# Interface traps between Al₂O₃ and InGaAs at 77 K: correcting a high-low measurement

A capacitance reading at low frequency contains the full interface-trap response. A reading at high frequency contains less of it, and the difference yields the trap capacitance. Here some traps still follow the high frequency. The task is to recover the trap capacitance, the trap time constant and the semiconductor capacitance from the readings.

## The data

An Al₂O₃/n-type InGaAs capacitor is held at 77 K and at one gate bias in depletion. All capacitances are per gate area. The loss is recorded as $B_m=G_m/\omega$, where $G_m$ is the measured parallel conductance and $\omega=2\pi f$. The readings and their standard errors were made for this exercise, and the readings are rounded.

| Quantity | Reading (nF/cm²) | Standard error (nF/cm²) |
|---|---:|---:|
| Oxide capacitance $C_{ox}$ | 900 | 5 |
| Low-frequency capacitance $C_{lf}$ | 349 | 1 |
| Capacitance $C_m$ at 1 MHz | 275 | 1 |
| Loss $B_m$ at 1 MHz | 59.9 | 0.5 |

A second pair, taken at 200 kHz, is kept aside as a check: capacitance 339 nF/cm² and loss 32.0 nF/cm², with the same standard errors as the first pair.

**Premises.** The oxide is lossless, and series resistance and leakage are absent. The surface potential is uniform and has the same dc value in every reading. Traps exchange electrons with the conduction band alone, and the surface electrons are nondegenerate. The trap density $D_{it}$, per area and energy, and the capture coefficient $c_n$ are constant over the energies that contribute. The low-frequency reading is the limit $\omega\to0$ of the trap response, without a minority-carrier contribution.

## Step 1: how a continuum responds

Use the phasor convention $e^{j\omega t}$. A parallel admittance $G+j\omega C$, divided by $j\omega$, is the complex capacitance $C-jG/\omega$.

For a trap level with equilibrium occupation $f_0$, let $n_s$ be the surface electron density and $\tau=1/(c_n n_s)$. Detailed balance fixes the emission rate as $c_n n_s(1-f_0)/f_0$. Linearising the rate equation gives

$$j\omega\,\delta f=c_n(1-f_0)\,\delta n_s-\frac{c_n n_s}{f_0}\,\delta f .$$

With $\delta n_s/n_s=q\,\delta\psi_s/(k_BT)$, where $\psi_s$ is the surface potential,

$$\delta f=\frac{f_0(1-f_0)}{1+j\omega\tau f_0}\,\frac{q\,\delta\psi_s}{k_BT}.$$

**Stop and predict.** What remains after integration over trap energy?

Since $|df_0|=f_0(1-f_0)\,dE/(k_BT)$, the energy integral becomes an integral over occupation. Put $x=\omega\tau$ and $C_{it}=q^2D_{it}$. The trap branch is

$$C_{it}\int_0^1\frac{df_0}{1+jxf_0}
=C_{it}\left[\frac{\arctan x}{x}-j\frac{\ln(1+x^2)}{2x}\right].$$

The semiconductor capacitance $C_s$ lies in parallel with this branch. Behind the oxide, the capacitance and loss are therefore

$$C_p=C_s+C_{it}\frac{\arctan x}{x},\qquad
g=\frac{G_p}{\omega}=C_{it}\frac{\ln(1+x^2)}{2x}.$$

## Step 2: remove the oxide, including the loss

At low frequency the trap branch equals $C_{it}$. Removing the series oxide gives

$$A=\left(\frac1{C_{lf}}-\frac1{C_{ox}}\right)^{-1}=C_s+C_{it}.$$

At the higher frequency the reciprocal subtraction acts on the complex capacitance $C_m-jB_m$. With $a=C_{ox}-C_m$ and $H=a^2+B_m^2$, its real and imaginary parts give

$$C_p=\frac{C_{ox}^2a}{H}-C_{ox},\qquad g=\frac{C_{ox}^2B_m}{H}.$$

The readings yield $A=$ 570 nF/cm², $C_p=$ 384 nF/cm² and $g=$ 123 nF/cm².

**Stop and predict.** Is $A-C_p$ the trap capacitance?

Subtracting the two expressions gives

$$\Delta=A-C_p=C_{it}\left(1-\frac{\arctan x}{x}\right).$$

The bracket is the fraction of $C_{it}$ that the high-low difference recovers; the missing fraction is $\arctan x/x$. As $x\to\infty$, both $\arctan x/x$ and $g$ tend to zero. The high-frequency capacitance $C_{hf}$ then contains no trap response, and

$$C_{it}=\left(\frac1{C_{lf}}-\frac1{C_{ox}}\right)^{-1}-\left(\frac1{C_{hf}}-\frac1{C_{ox}}\right)^{-1}.$$

At finite $x$, inserting $C_m$ for $C_{hf}$ causes a second error, because the loss has not been removed. The series circuit has

$$C_m=C_{ox}\frac{C_p(C_p+C_{ox})+g^2}{(C_p+C_{ox})^2+g^2},$$

and hence

$$\left(\frac1{C_m}-\frac1{C_{ox}}\right)^{-1}=C_p+\frac{g^2}{C_{ox}+C_p}.$$

The scalar high-low value is thus lower than $\Delta$ by $g^2/(C_{ox}+C_p)$. For these data it is 174 nF/cm², while complex removal gives $\Delta=$ 186 nF/cm².

## Step 3: find the time constant first

**Stop and predict.** Which combination of $\Delta$ and $g$ no longer contains $C_{it}$?

Their ratio does not. Define $N=x-\arctan x$ and $L=\tfrac12\ln(1+x^2)$. Then

$$r=\frac{\Delta}{g}=\frac{N}{L}.$$

This equation has one positive solution for every positive $r$. To see this, differentiate:

$$\frac{dr}{dx}=\frac{x}{1+x^2}\,\frac{xL-N}{L^2}.$$

The difference $xL-N$ vanishes at $x=0$ and has derivative $L>0$ for $x>0$. The ratio therefore rises. It behaves as $2x/3$ near zero and as $x/\ln x$ at large $x$, so it covers all positive values.

Here $r=$ 1.51, and the numerical root is $x=$ 2.97. The remaining parameters follow without another fit:

$$\tau=\frac{x}{\omega},\qquad C_{it}=\frac{gx}{L},\qquad
C_s=A-C_{it},\qquad D_{it}=\frac{C_{it}}{q^2}.$$

The inferred values are:

- $\tau=$ 473 ns
- $C_{it}=$ 320 nF/cm²
- $C_s=$ 250 nF/cm²
- $D_{it}=$ 2.00 × 10¹² eV⁻¹ cm⁻²

The recovered fraction $\Delta/C_{it}$ is 0.581. At this temperature $k_BT=$ 6.64 meV. The thermally weighted trap count, $\int D_{it}f_0(1-f_0)\,dE=D_{it}k_BT$, is 1.33 × 10¹⁰ cm⁻².

The trap capacitance estimated from a high-low difference is plotted against the higher measurement frequency, with $C_{ox}=$ 900 nF/cm², $C_s=$ 250 nF/cm², $C_{it}=$ 320 nF/cm² and $\tau=$ 473 ns held fixed. Both estimates approach $C_{it}$ from below as the frequency rises. At 1 MHz both still fall well short of it, and the scalar value is the lower of the two.

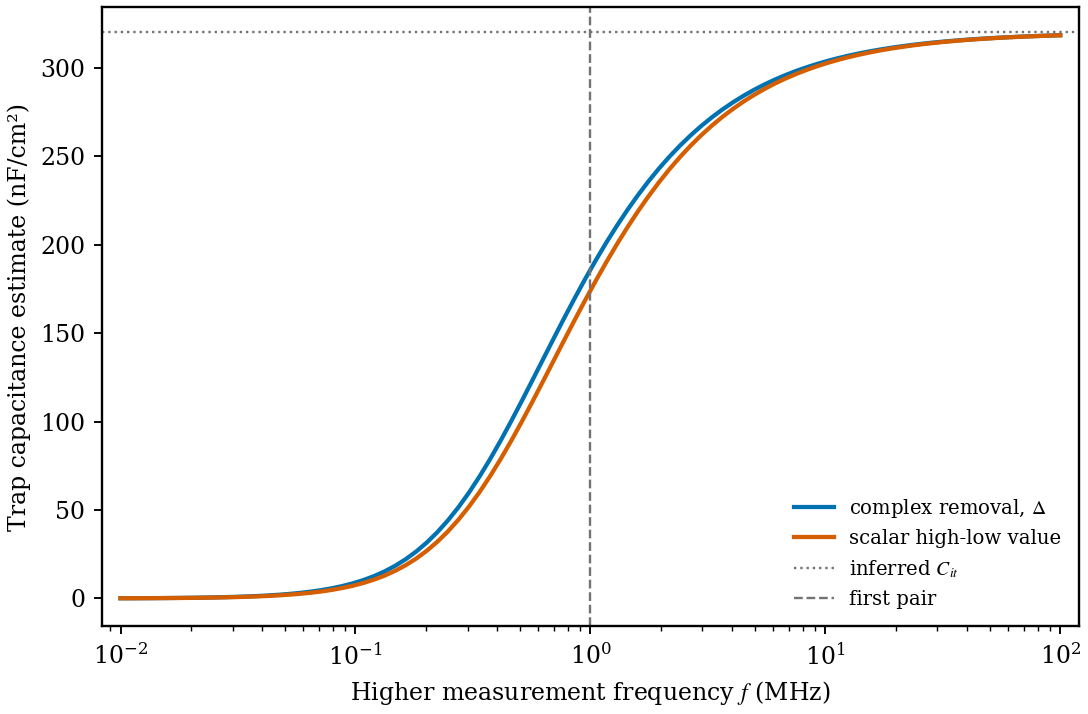

## Step 4: carry the errors through

**Stop and predict.** Can errors in $\Delta$ and $g$ be treated as independent?

They cannot: both quantities contain $C_m$, $B_m$ and $C_{ox}$. The independent errors belong to the four readings, so the propagation starts there. Define

$$m_1=\frac{C_{ox}^2(a^2-B_m^2)}{H^2},\qquad
m_2=\frac{2C_{ox}^2aB_m}{H^2}.$$

Differentiating the oxide correction gives, to first order,

$$d\Delta=\left(\frac{A}{C_{lf}}\right)^2dC_{lf}-m_1\,dC_m+m_2\,dB_m-\frac{A^2-C_p^2+g^2}{C_{ox}^2}\,dC_{ox},$$

$$dg=m_2\,dC_m+m_1\,dB_m-\frac{2C_pg}{C_{ox}^2}\,dC_{ox}.$$

Next define the logarithmic slopes

$$p=\frac{d\ln N}{d\ln x}=\frac{x^3}{(1+x^2)N},\qquad
u=\frac{d\ln L}{d\ln x}=\frac{x^2}{(1+x^2)L}.$$

The ratio equation gives $d\ln r=(p-u)\,d\ln x$. With the frequency taken as free of error,

$$d\ln\tau=\frac{d\ln\Delta-d\ln g}{p-u}.$$

Insert this into $d\ln C_{it}=d\ln g+(1-u)\,d\ln x$:

$$d\ln C_{it}=\frac{1-u}{p-u}\,d\ln\Delta+\frac{p-1}{p-u}\,d\ln g.$$

For the semiconductor capacitance,

$$dC_s=\left(\frac{A}{C_{lf}}\right)^2dC_{lf}-\left(\frac{A}{C_{ox}}\right)^2dC_{ox}-dC_{it}.$$

Raising one reading at a time by its standard error produces these first-order changes:

| Raised reading | Change in $C_{it}$ (%) | Change in $\tau$ (%) | Change in $C_s$ (nF/cm²) |
|---|---:|---:|---:|
| $C_{lf}$ | 0.40 | 1.89 | 1.38 |
| $C_m$ | -0.08 | -1.84 | 0.25 |
| $B_m$ | 0.62 | -0.94 | -1.98 |
| $C_{ox}$ | -0.52 | -0.22 | -0.34 |

For independent reading errors, the squares in each column add. The results with standard errors are:

- $C_{it}=$ 320.1 ± 2.9 nF/cm²
- $\tau=$ 473.0 ± 13.3 ns
- $C_s=$ 250.0 ± 2.4 nF/cm²

The relative error of $D_{it}$ equals that of $C_{it}$, namely 0.91 %. The loss reading makes the largest single contribution to it. The time constant has the larger relative error, 2.8 %.

## Step 5: test the inferred parameters

**Stop and predict.** At 200 kHz, which inferred parameters change?

None of $C_s$, $C_{it}$ and $\tau$ changes, because the dc surface potential is the same. Only $x=\omega\tau$ changes, to 0.594. Insert this value into the expressions for $C_p$ and $g$. The formula for $C_m$ in Step 2 and its companion

$$B_m=\frac{C_{ox}^2g}{(C_p+C_{ox})^2+g^2}$$

then predict a capacitance of 338.8 nF/cm² and a loss of 31.8 nF/cm². Each prediction differs from its reserved reading by less than that reading's standard error. The second pair is therefore consistent with the inferred parameters.

## A final prediction

**Suppose the measurement is made where $g$ is largest as a function of $x$, with $C_{it}$ fixed. Which error then controls $C_{it}$?**

Since $g=C_{it}L/x$, its logarithmic slope is $u-1$. At the maximum $u=1$, so the coefficient of $d\ln\Delta$ vanishes and that of $d\ln g$ becomes one. The maximum lies at $x=$ 1.98, where $g/C_{it}=$ 0.402. To first order, a relative error in $g$ passes unchanged into $C_{it}$ there, while an error in $C_{lf}$ leaves $C_{it}$ unchanged.